## Hobson's theorem and Maxwell multipoles

**Conventions.** Indices run over three Cartesian components, and repeated indices are summed. A multi-index $L=i_1\cdots i_l$ abbreviates products: $x_L=x_{i_1}\cdots x_{i_l}$, $\partial_L=\partial_{i_1}\cdots\partial_{i_l}$. Further, $r=|\mathbf r|$, $\mathbf n=\mathbf r/r$, and $(2l-1)!!=1\cdot3\cdots(2l-1)$ with $(-1)!!=1$. All tensors are real. The inner product of two rank-$l$ tensors is $A_LB_L$.

The symmetric traceless tensors of rank $l$ form a linear subspace. The tensor $n^{\langle L\rangle}$ is the orthogonal projection of $n_L$ onto it, so that

$$H_L n_L=H_L n^{\langle L\rangle}\qquad\text{for every symmetric traceless }H_L. \tag{1}$$

For $l=0$ and $l=1$ there is no trace to remove, and $n^{\langle L\rangle}=n_L$.

### Harmonic polynomials and traceless tensors

A homogeneous polynomial of degree $l$ has the form $H_l(\mathbf r)=H_Lx_L$ with symmetric coefficients $H_L$. For $l\ge2$, differentiating twice gives

$$\nabla^2H_l=l(l-1)\,H_{aa i_3\cdots i_l}\,x_{i_3}\cdots x_{i_l}.$$

A polynomial vanishes identically if and only if its symmetric coefficients vanish. Hence $H_l$ is harmonic if and only if $H_L$ is traceless.

### Hobson's theorem

**Theorem.** Let $H_l$ be a harmonic homogeneous polynomial of degree $l$, and let $f(r)$ be $l$ times continuously differentiable for $r>0$. Then, for $r>0$,

$$H_l(\nabla)f(r)=H_l(\mathbf r)\left(\frac1r\frac{d}{dr}\right)^{l}f(r). \tag{2}$$

**Proof.** Put $s=r^2/2$ and $f(r)=g(s)$. Since $ds=r\,dr$, the operator $r^{-1}d/dr$ is $d/ds$. Also $\partial_i s=x_i$. The claim is that

$$\partial_L g(s)=x_L\,g^{(l)}(s)+(\text{terms containing at least one factor }\delta_{i_pi_q}). \tag{3}$$

For $l=0$ this reads $g=g$. Suppose it holds for $l$, and apply one more derivative $\partial_j$, with $g$ now $l+1$ times differentiable. The leading term becomes

$$\partial_j\big(x_Lg^{(l)}\big)=x_jx_L\,g^{(l+1)}+\sum_{p=1}^{l}\delta_{ji_p}\Big(\prod_{q\ne p}x_{i_q}\Big)g^{(l)}.$$

Every term of the sum contains a Kronecker delta. A term that already had one keeps it, because the delta is constant. This proves (3) for $l+1$, and by induction for every $l$.

Now contract (3) with $H_L$. Each delta takes a trace of $H_L$, which is zero. What remains is $H_L\partial_Lg=H_Lx_L\,g^{(l)}(s)$, which is (2). $\square$

### The derivatives of $1/r$

For $f=1/r$, use

$$\frac1r\frac{d}{dr}\,r^{-(2k+1)}=-(2k+1)\,r^{-(2k+3)}.$$

Applying this for $k=0,1,\ldots,l-1$ gives

$$\left(\frac1r\frac{d}{dr}\right)^{l}\frac1r=(-1)^l\,\frac{(2l-1)!!}{r^{2l+1}}.$$

With $H_Lx_L=r^lH_Ln_L$ and (1), Hobson's theorem becomes

$$H_L\,\partial_L\frac1r=(-1)^l(2l-1)!!\,\frac{H_L\,n^{\langle L\rangle}}{r^{l+1}} \tag{4}$$

for every symmetric traceless $H_L$. The factor $H_L$ can be removed. Define

$$T_L=\partial_L\frac1r-(-1)^l(2l-1)!!\,\frac{n^{\langle L\rangle}}{r^{l+1}}.$$

The first term is symmetric because partial derivatives commute, and traceless because $\nabla^2(1/r)=0$ for $r>0$. The second is symmetric and traceless by definition. Thus $T_L$ itself is an admissible choice of $H_L$ in (4), which then states $T_LT_L=0$. A sum of real squares vanishes only if each component does, so

$$\boxed{\;\partial_L\frac1r=(-1)^l(2l-1)!!\,\frac{n^{\langle L\rangle}}{r^{l+1}},\qquad r>0.\;} \tag{5}$$

For $l=2$ the projection is

$$n^{\langle ij\rangle}=n_in_j-\tfrac13\delta_{ij}.$$

The right side is symmetric and has trace $1-1=0$. It differs from $n_in_j$ by a multiple of $\delta_{ij}$, which is orthogonal to every traceless tensor.

**Maxwell multipoles.** Let $\mathbf u_1,\ldots,\mathbf u_l$ be fixed vectors, and let $U_L=(\mathbf u_1)_{i_1}\cdots(\mathbf u_l)_{i_l}$. Contracting (5) with $U_L$ gives

$$(\mathbf u_1\cdot\nabla)\cdots(\mathbf u_l\cdot\nabla)\frac1r=(-1)^l(2l-1)!!\,\frac{U_L\,n^{\langle L\rangle}}{r^{l+1}}.$$

Since $n^{\langle L\rangle}$ is symmetric and traceless, $U_L$ may be replaced by its own symmetric traceless projection. The potential of a Maxwell multipole therefore depends on its directions through that projection alone.

### Contraction of two traceless tensors

Let $\mathbf n'$ be a second unit vector and $\mu=\mathbf n\cdot\mathbf n'$. The Legendre polynomials are defined by

$$\frac1{\sqrt{1-2\mu t+t^2}}=\sum_{l=0}^{\infty}P_l(\mu)\,t^l,\qquad |t|<1.$$

With $t=a/r$ and $0\le a<r$,

$$\frac1{|\mathbf r-a\mathbf n'|}=\sum_{l=0}^{\infty}P_l(\mu)\frac{a^l}{r^{l+1}}. \tag{6}$$

The coefficient of $a^l$ also follows from the chain rule and (5):

$$\frac1{l!}\frac{d^l}{da^l}\frac1{|\mathbf r-a\mathbf n'|}\bigg|_{a=0}
=\frac{(-1)^l}{l!}\,n'_L\,\partial_L\frac1r
=\frac{(2l-1)!!}{l!}\,\frac{n'_L\,n^{\langle L\rangle}}{r^{l+1}}.$$

By (1), $n'_Ln^{\langle L\rangle}=n'^{\langle L\rangle}n^{\langle L\rangle}$. Equating the two coefficients yields

$$\boxed{\;n^{\langle L\rangle}n'^{\langle L\rangle}=\frac{l!}{(2l-1)!!}\,P_l(\mathbf n\cdot\mathbf n').\;} \tag{7}$$

### The field-gradient tensor of point charges

Let charges $q_s$ sit at $\mathbf R_s=R_s\mathbf N_s$ with $R_s>0$. In SI units their potential near the origin is

$$\Phi(\mathbf x)=\frac1{4\pi\varepsilon_0}\sum_s\frac{q_s}{|\mathbf x-\mathbf R_s|}.$$

The sign convention for the field-gradient tensor is $V_{ij}=\partial_i\partial_j\Phi(\mathbf 0)$. With $\mathbf E=-\nabla\Phi$, this means $V_{ij}=-\partial_jE_i(\mathbf 0)$. Equation (5) with $l=2$, evaluated at $\mathbf r=-\mathbf R_s$, gives

$$V_{ij}=\frac{3}{4\pi\varepsilon_0}\sum_s\frac{q_s}{R_s^3}\,N_s^{\langle ij\rangle}, \tag{8}$$

because $N^{\langle ij\rangle}$ is even in $\mathbf N$.

Consider three equal charges $q$ at distance $R$, at polar angle $\theta$ from the unit vector $\hat{\mathbf z}$, with azimuths $\varphi_k=\varphi_0+2\pi k/3$, $k=0,1,2$. The sums $\sum_k e^{i\varphi_k}$ and $\sum_k e^{2i\varphi_k}$ vanish as geometric sums over cube roots of unity. Therefore $\sum_k\cos\varphi_k=\sum_k\sin\varphi_k=\sum_k\sin\varphi_k\cos\varphi_k=0$ and $\sum_k\cos^2\varphi_k=\sum_k\sin^2\varphi_k=3/2$. It follows that

$$\sum_kN_k^{\langle ij\rangle}
=3\left[\frac{\sin^2\theta}{2}(\delta_{ij}-\hat z_i\hat z_j)+\cos^2\theta\,\hat z_i\hat z_j-\frac{\delta_{ij}}3\right]
=3P_2(\cos\theta)\,\hat z^{\langle ij\rangle}.$$

The last step uses $\cos^2\theta-\tfrac12\sin^2\theta=P_2(\cos\theta)$ and $\tfrac12\sin^2\theta-\tfrac13=-\tfrac13P_2(\cos\theta)$. Since $\hat z^{\langle zz\rangle}=2/3$, one triangle contributes

$$V_{zz}^{\triangle}=\frac{6q}{4\pi\varepsilon_0R^3}\,P_2(\cos\theta),\qquad
V_{xx}^{\triangle}=V_{yy}^{\triangle}=-\tfrac12V_{zz}^{\triangle}, \tag{9}$$

and its off-diagonal components vanish. The azimuth $\varphi_0$ has dropped out, so two triangles on a common axis may be twisted against each other without changing the tensor.

### Numerical illustration: a model aluminium site in corundum

The aluminium nucleus is placed at the origin of a model with six oxygen point charges, arranged in two triangles on a common threefold axis $\hat{\mathbf z}$. The model contains no other sources of the field gradient. Each oxygen carries an assumed charge of −2 elementary charges. The assumed distances are 1.9 Å for triangle 1 and 2.0 Å for triangle 2, and the assumed values of $\cos\theta$ are 0.5 and −0.7.

Equation (9) gives the following contributions:

| Source | $P_2(\cos\theta)$ | $V_{zz}$ in V/Å² |
|---|---:|---:|
| Triangle 1 | −0.125 | 3.15 |
| Triangle 2 | 0.235 | −5.08 |
| Sum | | −1.93 |

The two contributions have opposite signs, and the second is larger in magnitude. The complete tensor is diagonal, with

- $V_{zz}=$ −1.93 × 10²⁰ V/m²,
- $V_{xx}=V_{yy}=$ 9.63 × 10¹⁹ V/m².

Its trace is zero, and its asymmetry parameter $(V_{xx}-V_{yy})/V_{zz}$ vanishes. These values belong to the six-charge model with its assumed charges and geometry.

The plot below shows both contributions and their sum as $\cos\theta$ of triangle 2 varies, with the charges, both distances and $\cos\theta=$ 0.5 for triangle 1 held fixed. The sum passes through zero at $\cos\theta=$ −0.656, close to the assumed −0.7, so a small change in the geometry can reverse the sign of $V_{zz}$.

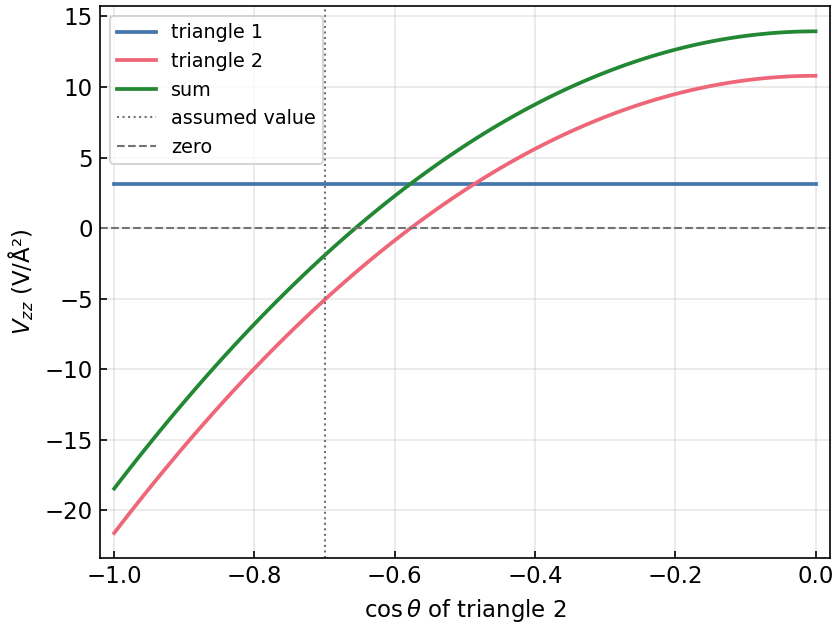

